Question: How does the Fock exchange energy split up in PAW, and why does a filled d shell need compensation charges up to L = 4?

I know the projector augmented-wave (PAW) form of the Hartree energy: a plane-wave term for the smooth density plus compensation charges, and an "all-electron minus smooth" correction in each sphere. Exchange is built from products of two different orbitals, so I expected cross terms between the plane-wave part and the spheres, and between different spheres. Do these cancel? Where does the frozen core enter? And take a filled Cu 3d shell: its density is spherical, so why should I need compensation charges with L = 2 and L = 4? I would like a derivation with all the factors, and one set of numbers to check against.

Answer

The cross terms cancel if each smooth pair density is given, separately, the multipole moments of the true pair density in each sphere. Four pieces remain: a plane-wave term, a one-centre term quadratic in the on-site density matrix, a core–valence term linear in that matrix, and a constant from the core. They are collected in equation (28), and section 9 evaluates the first three for a model Cu 3d shell.

1. Premises and conventions

I use Hartree atomic units, so two electrons repel with 1/|r − r′|. Spins are collinear and there is no spin–orbit coupling. The Y_LM are real orthonormal spherical harmonics, P_L is a Legendre polynomial, j_L is a spherical Bessel function, and a star denotes the complex conjugate. In a radial function, r is the distance from the nucleus concerned and r̂ is the direction; elsewhere r is a position vector.

The crystal is infinite, its cell has volume Ω, and energies are per cell. The label n of a valence orbital ψ_n stands for a band and a wave vector k. The orbital is normalised to one in a cell and has an occupation f_n between 0 and 1. The symbol Σ_n means the sum over bands together with the Brillouin-zone average Ω∫d³k/(2π)³. I suppress the spin label σ on the orbitals, since exchange couples orbitals of equal spin.

Premise A (spheres). Each atom a, at position τ_a, has a sphere of radius r_a. The spheres do not overlap, and the cell is shaped so that it contains whole spheres. Each atom has a finite set of all-electron and smooth partial waves,

φ_i = [u_i(r)/r] Y_i(r̂),   φ̃_i = [ũ_i(r)/r] Y_i(r̂),   (1)

where Y_i is the harmonic with quantum numbers l_i, m_i. The radial functions are real, and u_i = ũ_i for r ≥ r_a. With projector functions p̃_i dual to the φ̃_i, the orbitals follow from smooth orbitals ψ̃_n by

ψ_n = ψ̃_n + Σ_a Σ_i b_ni (φ_i − φ̃_i),   b_ni = ⟨p̃_i|ψ̃_n⟩.   (2)

The atom label on φ_i, p̃_i and b_ni is implied. Atoms related by a lattice translation carry the same functions.

Premise B (completeness). Inside each sphere the partial waves span the occupied smooth orbitals. Together with (2), this gives

ψ̃_n = Σ_i b_ni φ̃_i   and   ψ_n = Σ_i b_ni φ_i   for r < r_a.   (3)

Premise C (core). The core orbitals are frozen and have the form [u_c(r)/r] Y(r̂), with real u_c and angular momentum l_c. Each core shell c is full in both spins. The core orbitals vanish outside their own sphere, are orthonormal, and are orthogonal to the valence orbitals.

Premise D (convergence). Plane-wave sums and Brillouin-zone integrals are taken to their limits.

The quantity to be computed is the Fock exchange energy

E_x = −½ Σ_σ ∫_cell d³r ∫ d³r′ |γ(r,r′)|² / |r − r′|,   (4)

where γ is the one-particle density matrix of spin σ. It is the sum of a valence part γ_v(r,r′) = Σ_n f_n ψ_n(r) ψ_n*(r′) and a real core part γ_c. Expanding |γ_v + γ_c|² gives three terms, E_x = E_vv + E_cv + E_cc.

2. Pair densities

Define the pair density ρ_nn′ = ψ_n* ψ_n′. Multiplying out |γ_v|² gives

E_vv = −½ Σ_σ Σ_nn′ f_n f_n′ (ρ_nn′|ρ_nn′).   (5)

The bracket is (A|B) = ∫_cell A* V_B d³r, where V_B is the Coulomb potential of B. If one of the two functions is confined to a single sphere, I let the bracket mean the integral over all space.

Under a lattice translation T the pair density acquires the phase exp(iq·T), with q = k′ − k. Its Fourier components therefore lie at κ = q + G, where G runs over the reciprocal lattice. With A(κ) = ∫_cell A(r) exp(−iκ·r) d³r, Poisson's equation gives V_A(κ) = 4πA(κ)/κ², and Parseval's theorem gives

(A|B) = (4π/Ω) Σ_G A*(κ) B(κ)/κ².   (6)

This shows that (A|B) = (B|A)*. I take q different from a reciprocal lattice vector; section 6 shows that the excluded points carry no weight.

Let ρ̃_nn′ = ψ̃_n* ψ̃_n′ be the smooth pair density. Dropping the labels n and n′, the true pair density is

ρ = ρ̃ + Σ_a (ρ^a − ρ̃^a),   (7)

with one-centre pair densities that are defined as zero outside sphere a and inside it as

ρ^a = Σ_ij b_ni* b_n′j φ_i φ_j,   ρ̃^a = Σ_ij b_ni* b_n′j φ̃_i φ̃_j.   (8)

To prove (7), consider the two kinds of region. Between the spheres ψ_n = ψ̃_n by premise A, so both sides equal ρ̃. Inside sphere a, equation (3) gives ρ̃ = ρ̃^a and ρ = ρ^a, so both sides equal ρ^a.

3. Compensation charges

The difference ρ^a − ρ̃^a is confined to its sphere, but its multipole moments produce a potential outside. To find these moments, expand the product of two harmonics:

Y_i Y_j = Σ_LM C_ij^LM Y_LM,   C_ij^LM = ∫ Y_i Y_j Y_LM dr̂.   (9)

The Gaunt coefficient C_ij^LM vanishes unless |l_i − l_j| ≤ L ≤ l_i + l_j and l_i + l_j + L is even. A product of two d waves thus contains L = 0, 2 and 4.

Define the LM moment of a density as its integral with r^L Y_LM. By (1) and (9), the LM moment of φ_i φ_j − φ̃_i φ̃_j is C_ij^LM μ_ij^L, where

μ_ij^L = ∫₀^r_a (u_i u_j − ũ_i ũ_j) r^L dr.   (10)

Choose real shape functions g_L(r) that vanish outside the sphere and obey ∫ g_L r^(L+2) dr = 1. Then

Q_ij = Σ_LM C_ij^LM μ_ij^L g_L(r) Y_LM(r̂)   (11)

has the same moments as φ_i φ_j − φ̃_i φ̃_j for all L and M. The compensation charge of the pair n, n′ on atom a is ρ̂^a = Σ_ij b_ni* b_n′j Q_ij. Now define the augmented pair density η, its one-centre counterpart η^a, and the rest Δ^a:

η = ρ̃ + Σ_a ρ̂^a,   η^a = ρ̃^a + ρ̂^a,   Δ^a = ρ^a − η^a.   (12)

Adding and subtracting the compensation charges in (7) gives ρ = η + Σ_a Δ^a. Two properties of this decomposition drive the next step. First, η = η^a inside sphere a, because ρ̃ = ρ̃^a there and the compensation charges of other atoms do not reach into it. Second, all multipole moments of Δ^a are zero by construction.

4. Why the cross terms cancel

With r_< and r_> the smaller and the larger of r and r′, the Laplace expansion reads

1/|r − r′| = Σ_LM [4π/(2L+1)] [r_<^L / r_>^(L+1)] Y_LM(r̂) Y_LM(r̂′).   (13)

For a point outside sphere a and a source point inside it, r_> = r and r_< = r′. The potential of Δ^a outside its sphere is therefore

V^a(r) = Σ_LM [4π/(2L+1)] [Y_LM(r̂)/r^(L+1)] ∫ Δ^a(r′) r′^L Y_LM(r̂′) d³r′ = 0,   (14)

since each integral is one of the vanishing moments.

Insert ρ = η + Σ_a Δ^a into (ρ|ρ). The Bloch phases cancel in each product, so the integral over one cell of a sum over all atoms equals the integral over all space of a sum over the atoms of one cell. From here on Σ_a in an energy runs over one cell, while a′ runs over the whole crystal:

(ρ|ρ) = (η|η) + Σ_a [2 Re(η|Δ^a) + (Δ^a|Δ^a) + Σ_(a′≠a) (Δ^a′|Δ^a)].

In the first term of the square bracket write η = η^a + (η − η^a). Because ρ^a = η^a + Δ^a, we have

2 Re(η^a|Δ^a) + (Δ^a|Δ^a) = (ρ^a|ρ^a) − (η^a|η^a).

What is left of the square bracket is the remainder

2 Re(η − η^a|Δ^a) + Σ_(a′≠a) (Δ^a′|Δ^a).   (15)

These are the two kinds of cross term in the question. The function η − η^a vanishes inside sphere a, and so does each Δ^a′ with a′ ≠ a. Both are integrated against V^a, which by (14) vanishes outside sphere a. The remainder is therefore zero, and for each pair of orbitals

(ρ|ρ) = (η|η) + Σ_a [(ρ^a|ρ^a) − (η^a|η^a)].   (16)

The left side does not contain g_L. Hence the right side is independent of the shape chosen for the compensation charges, although its separate terms depend on it.

5. The one-centre term

Define the on-site density matrix of atom a and spin σ,

D_ij = Σ_n f_n b_ni b_nj*.   (17)

It is Hermitian, and by (3) we have γ_v(r,r′) = Σ_ij D_ij φ_i(r) φ_j(r′) when both points lie in the sphere. Define also the real integrals over the sphere

K(ij,st) = (φ_i φ_j | φ_s φ_t),

K̃(ij,st) = (φ̃_i φ̃_j + Q_ij | φ̃_s φ̃_t + Q_st).

The left member of a bracket is conjugated, so (8) gives

(ρ^a|ρ^a) = Σ_ijst (b_ni b_ns*) (b_n′j* b_n′t) K(ij,st).

The same expression with K̃ in place of K gives (η^a|η^a). In (5), the sum over n with weight f_n turns the first factor into D_is, and the sum over n′ turns the second into D_jt*. The one-centre part of E_vv is thus

E_1c = −½ Σ_σ Σ_a Σ_ijst D_is D_jt* [K(ij,st) − K̃(ij,st)].   (18)

The double sum over bands and wave vectors has factorised into two single sums. Each D joins an index at r to an index at r′, as the factor γ_v(r,r′) in (4) requires.

To reduce K and K̃ to radial integrals, define

R^L[A,B] = ∫₀^r_a dr ∫₀^r_a dr′ A(r) B(r′) r_<^L / r_>^(L+1).

Inserting (9) and (13), and using the orthonormality of the harmonics in both angular integrals, gives

K(ij,st) = Σ_LM [4π/(2L+1)] C_ij^LM C_st^LM R^L[u_i u_j, u_s u_t],   (19)

K̃(ij,st) = Σ_LM [4π/(2L+1)] C_ij^LM C_st^LM R^L[B_ij^L, B_st^L],   (20)

where B_ij^L = ũ_i ũ_j + μ_ij^L r² g_L. Neither array contains the orbitals ψ̃_n, so both are fixed once the partial waves and the shapes g_L are chosen.

6. The plane-wave term

By (5) and (6), the first term of (16) contributes

E_pw = −(2π/Ω) Σ_σ Σ_nn′ f_n f_n′ Σ_G |η_nn′(κ)|²/κ²,   κ = k′ − k + G.   (21)

The Fourier components of the augmented pair density are

η_nn′(κ) = ρ̃_nn′(κ) + Σ_a exp(−iκ·τ_a) Σ_ij b_ni* b_n′j Q_ij(κ).

The expansion of a plane wave in spherical harmonics, applied to (11), gives

Q_ij(κ) = 4π Σ_LM (−i)^L C_ij^LM μ_ij^L Y_LM(κ̂) ∫₀^r_a g_L(r) j_L(κr) r² dr,   (22)

where the i in (−i)^L and in the exponentials is the imaginary unit.

Since Δ^a has no monopole, η and ρ have the same integral over a cell when k′ = k. For n′ = n that integral is one, so the term of (21) with κ → 0 diverges as 1/κ². The numerator is bounded, because |η(κ)| ≤ ∫_cell |η| d³r, and 1/κ² is integrable in three dimensions. The zone integral therefore converges at this point, and the points excluded in section 2 have measure zero. The singularity lies in E_pw and is absent from the one-centre term (18).

7. Core–valence exchange

The mixed term of |γ_v + γ_c|² is 2γ_c Re γ_v, and its factor 2 cancels the ½ in (4). By premise C, γ_c(r,r′) vanishes unless both points lie in the same sphere. There γ_v equals Σ_ij D_ij φ_i(r) φ_j(r′), so

E_cv = −Σ_σ Σ_a Σ_ij D_ij X_ij,   (23)

X_ij = ∫∫ φ_i(r) γ_c(r,r′) φ_j(r′) / |r − r′| d³r d³r′.   (24)

The matrix X is real and symmetric and D is Hermitian, so (23) is real. It is linear in D. It has no plane-wave part and needs no compensation charge, since the whole integral lies within one sphere and is evaluated with all-electron functions.

Let θ be the angle between r̂ and r̂′. The addition theorem states that

Σ_m Y_lm(r̂) Y_lm(r̂′) = [(2l+1)/4π] P_l(cos θ).

Each core shell is full, so its sum over m is complete, and for one spin

γ_c(r,r′) = Σ_c [u_c(r) u_c(r′)/(r r′)] [(2l_c+1)/4π] P_lc(cos θ).

The same theorem turns (13) into 1/|r − r′| = Σ_L [r_<^L / r_>^(L+1)] P_L(cos θ). The angular kernel in (24) is thus a product of two Legendre polynomials, which can be expanded in Legendre polynomials again:

P_lc P_L = Σ_l (2l+1) (l L l_c; 0 0 0)² P_l.

The coefficient is the square of a Wigner 3j symbol,

(l L l_c; 0 0 0)² = ½ ∫₋₁¹ P_l(x) P_L(x) P_lc(x) dx.

Apply the addition theorem once more, now to P_l. Its factor 4π/(2l+1) cancels both the 2l+1 and the 1/4π:

[(2l_c+1)/4π] P_lc P_L = (2l_c+1) Σ_lm (l L l_c; 0 0 0)² Y_lm(r̂) Y_lm(r̂′).

Integrating with Y_i(r̂) Y_j(r̂′) picks out l = l_i = l_j and m = m_i = m_j. The left side can also be integrated by applying the addition theorem to P_lc and P_L separately, which produces two Gaunt coefficients. Equating the two results gives the sum rule

[4π/(2L+1)] Σ_(m_c,M) C_ci^LM C_cj^LM = δ(l_i,l_j) δ(m_i,m_j) (2l_c+1) (l_i L l_c; 0 0 0)²,   (25)

where δ is the Kronecker symbol and the index c on C denotes the core harmonic l_c, m_c. The radial integrals that remain in (24) are of the type R^L, so

X_ij = δ(l_i,l_j) δ(m_i,m_j) Σ_c Σ_L (2l_c+1) (l_i L l_c; 0 0 0)² R^L[u_c u_i, u_c u_j].   (26)

Here L runs from |l_i − l_c| to l_i + l_c in steps of two. The weight is 2l_c+1 rather than 2(2l_c+1), because a valence electron exchanges with the core electrons of its own spin.

Equation (26) is diagonal in l and m and independent of m, which is the statement that the core–valence term is spherically symmetric. It can still couple different radial partial waves of the same l. In (23) it picks out the trace of D over m, summed over spin, so rotating the valence orbitals about the nucleus leaves that atom's core–valence energy unchanged.

For the core–core term, replace φ_i and φ_j in (26) by an orbital of a core shell c′, and sum over its 2l_c′+1 members. The two spins cancel the ½ in (4):

E_cc = −Σ_a Σ_cc′ Σ_L (2l_c+1)(2l_c′+1) (l_c′ L l_c; 0 0 0)² R^L[u_c u_c′, u_c u_c′].   (27)

For a frozen core this is a constant.

8. Result

Under premises A to D, the exchange energy per cell is

E_x = −(2π/Ω) Σ_σ Σ_nn′ f_n f_n′ Σ_G |η_nn′(k′ − k + G)|² / |k′ − k + G|²
      − ½ Σ_σ Σ_a Σ_ijst D_is D_jt* [K(ij,st) − K̃(ij,st)]
      − Σ_σ Σ_a Σ_ij D_ij X_ij
      + E_cc,   (28)

with K, K̃, X and E_cc given by (19), (20), (26) and (27). The derivation uses compensation charges for each L allowed by (9), that is, up to twice the largest angular momentum of the partial waves.

9. Numerical illustration: a model Cu 3d shell

Take one isolated atom with a filled 3d shell. All radial functions and parameters below are assumed, so the numbers belong to this model and are not properties of copper metal. For a single atom the steps above hold with the cell replaced by all space and (1/Ω) Σ_G replaced by ∫d³κ/(2π)³.

The all-electron radial function is

u(r) = N r³ exp(−ζr),   N² = (2ζ)⁷/6!,

with an assumed exponent ζ = 3 bohr⁻¹ and an assumed sphere radius r_a = 2 bohr. Put z = ζr_a and y = 1 − r²/r_a². The smooth function equals u outside the sphere, and inside it is

ũ(r) = N r³ exp(−z) [1 + zy/2 + z(z+1)y²/8].

The factor after r³ is the second-order Taylor polynomial of exp(−ζr) in y, so ũ matches u and its first two derivatives at r_a. For the compensation charges I take

g_L(r) = (2L+3)(2L+5)(2L+7) r^L y² / (8 r_a^(2L+3)),

which has the required normalisation because ∫₀¹ x^(2L+2) (1 − x²)² dx = 8/[(2L+3)(2L+5)(2L+7)].

The five orbitals of each spin are the partial waves themselves. Premise B then holds, and D is the 5 × 5 unit matrix for each spin.

Angular weights. By the addition theorem the total density of the shell is 10u²/(4πr²), which is spherical. Exchange, however, squares each pair density before the sum over pairs is taken. Using (25) with l_c = l_i = 2 and summing over the five values of m_i, channel L gets the weight

w_L = [4π/(2L+1)] Σ_(i,j,M) (C_ij^LM)² = 25 (2 L 2; 0 0 0)².

This gives w_0 = 5 and w_2 = w_4 = 10/7. The L = 2 and L = 4 channels therefore contribute to exchange although they are absent from the total density.

Radial integrals. Let μ_L be the moment (10), and let B_L = ũ² + μ_L r² g_L, which equals u² outside the sphere. The two spins cancel the factor ½, and the first two lines of (28) become

E_vv = −Σ_L w_L (S_L + W_L − W̃_L),   (29)

with W_L = R^L[u², u²] and W̃_L = R^L[B_L, B_L]. Transforming η as in (22) and integrating over the directions of κ gives the plane-wave part,

S_L = (2/π)(2L+1) ∫₀^∞ dκ [∫₀^∞ B_L(r) j_L(κr) dr]².

The identity ∫₀^∞ j_L(κr) j_L(κr′) dκ = π r_<^L / [2(2L+1) r_>^(L+1)] shows that S_L equals R^L[B_L, B_L] with both upper limits moved to infinity. I evaluate it in that form.

For an independent check, insert the all-electron orbitals directly into (5). This gives E_vv = −Σ_L w_L F_L, where F_L is R^L[u², u²] with both upper limits at infinity. With x = 2ζr and the symmetry between r and r′,

F_L = [4ζ/(6!)²] ∫₀^∞ dx x^(6+L) exp(−x) ∫_x^∞ dx′ x′^(5−L) exp(−x′).

The inner integral is (5−L)! exp(−x) Σ_p x^p/p!, with p running from 0 to 5−L. The outer integral then gives

F_L = [4ζ (5−L)!/(6!)²] Σ_p (6+L+p)! / (p! 2^(7+L+p)).

The moments are μ_0 = 0.708, μ_2 = 0.747 bohr² and μ_4 = 1.05 bohr⁴. The radial integrals, converted to eV, are:

L = 0:  S = 19.5677,  W = 19.9926,  W̃ = 18.4874,  S + W − W̃ = 21.0729,  F = 21.0729

L = 2:  S = 5.2029,  W = 10.8089,  W̃ = 4.8881,  S + W − W̃ = 11.1237,  F = 11.1237

L = 4:  S = 1.8525,  W = 7.1187,  W̃ = 1.7167,  S + W − W̃ = 7.2546,  F = 7.2546

The PAW sum reproduces the direct integral in each channel. With the weights w_L, the plane-wave term is E_pw = -107.918 eV and the one-centre term is E_1c = -23.701 eV. Their sum is E_vv = -131.619 eV, and the direct all-electron value is -131.619 eV.

Core–valence term. Assume a model core of one full s shell and one full p shell, standing for 3s and 3p. Give both the assumed radial function u_c ∝ r³(1 − r/r_a)⁶ inside the sphere and zero outside, normalised to one. These orbitals are orthogonal to each other and to the d orbitals through their angular parts, so premise C holds.

For l_i = 2, the weight in (26) is 1/5 for the s shell (L = 2), and 2/5 and 9/35 for the p shell (L = 1 and L = 3). Writing R^L for R^L[u_c u, u_c u], each diagonal element of X is

X = (2/5) R^1 + (1/5) R^2 + (9/35) R^3.

The integrals are R^1 = 12.132 eV, R^2 = 9.412 eV and R^3 = 7.609 eV, so X = 8.692 eV. The trace of D over both spins is 10, which gives E_cv = −10X = -86.92 eV. The exchange energy of the model without the core constant is E_x − E_cc = -218.54 eV.

Dropping a multipole. Suppose the compensation charge of one channel L is left out of both S_L and W̃_L. Then Δ^a keeps its moment in that channel, and the remainder (15) no longer vanishes. There is no second atom, so the remainder is the interaction of Δ^a with the part of the pair density outside the sphere. The radial function of the first is u² − ũ² and that of the second is u². One lies inside the sphere and the other outside, so the radial kernel factorises and their cross integral is μ_L T_L, with

T_L = ∫_(r_a)^∞ u² r^(−L−1) dr.

Including the factor 2 of (15), formula (29) then misses the term −2w_L μ_L T_L. Both μ_2 and μ_4 are positive here, so the computed energy is too high by

δE_L = 2 w_L μ_L T_L.

For this model, stopping the compensation charges at L = 0 gives an error of δE_2 + δE_4 = 310 meV per atom. Stopping at L = 2 leaves δE_4 = 70.4 meV. Including L = 4 removes the error, because by (9) a product of two d waves has no higher multipole.

The plot below shows the errors left by stopping at L = 0 and at L = 2 against the sphere radius, with ζ = 3 bohr⁻¹ held fixed and ũ and g_L rebuilt for each radius; the vertical line marks the value r_a = 2 bohr used above. Both errors fall steeply as the sphere grows, because T_L involves only the tail of the pair density outside the sphere. The L = 2 and L = 4 compensation charges therefore matter most for small spheres.

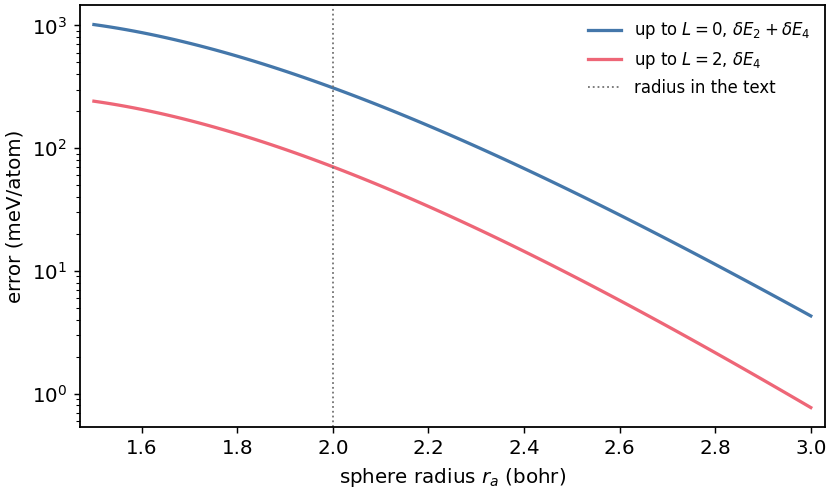

